# Choosing a supercell for a vacancy

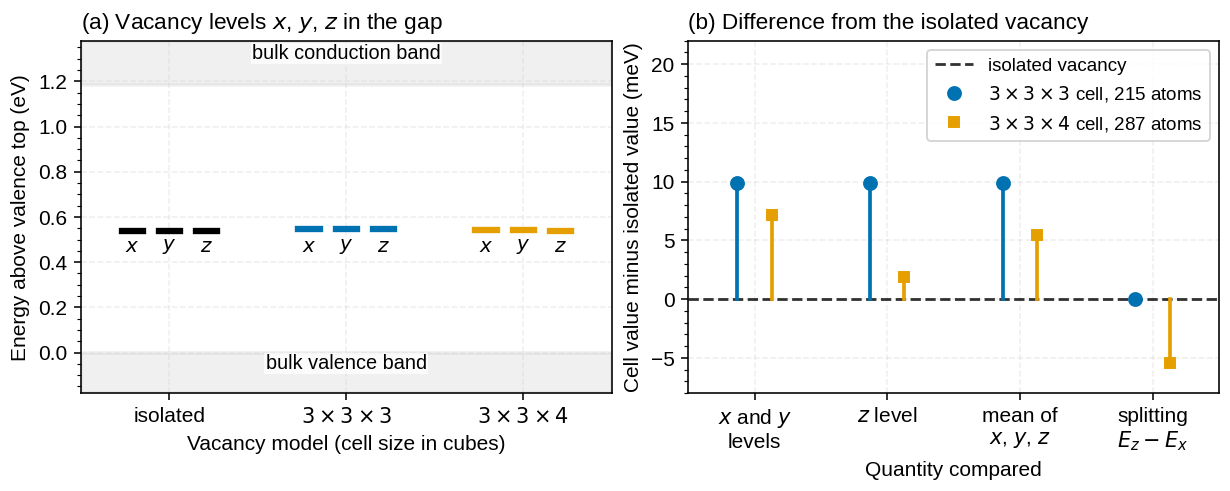

**Problem.** A silicon-like tight-binding model has one atom removed and all others held at their ideal sites. Spin is omitted, and the repeated cells are treated at the zone centre. Which cell is better for finding (a) the mean vacancy level and (b) a splitting caused by later atomic displacements?

**Solution.**

**(a) Mean level.** In panel (b), the orange stems stand near 7 meV for $x$ and $y$, and near 2 meV for $z$. The first value counts twice:

$$\frac{2(7)+2}{3}\approx5\ \text{meV}.$$

Compare this with the blue stem in the third group: the $3\times3\times4$ cell wins.

**(b) Splitting.** Now subtract instead of averaging. For the orange cell,

$$E_z-E_x\approx2-7=-5\ \text{meV},$$

before any atom has moved. Its long axis makes the periodic vacancy images act differently on $z$ than on $x$ and $y$.

For the blue cell, compare the stems in the first two groups. Whatever their height, their difference gives the starting splitting. The $3\times3\times3$ cell wins, because cubic symmetry gives all three levels the same error.

**Result.** Every orange level lies closer to its isolated value, yet the blue cell gives the better difference. These shifts belong to the model and shouldn't be used as corrections for real silicon.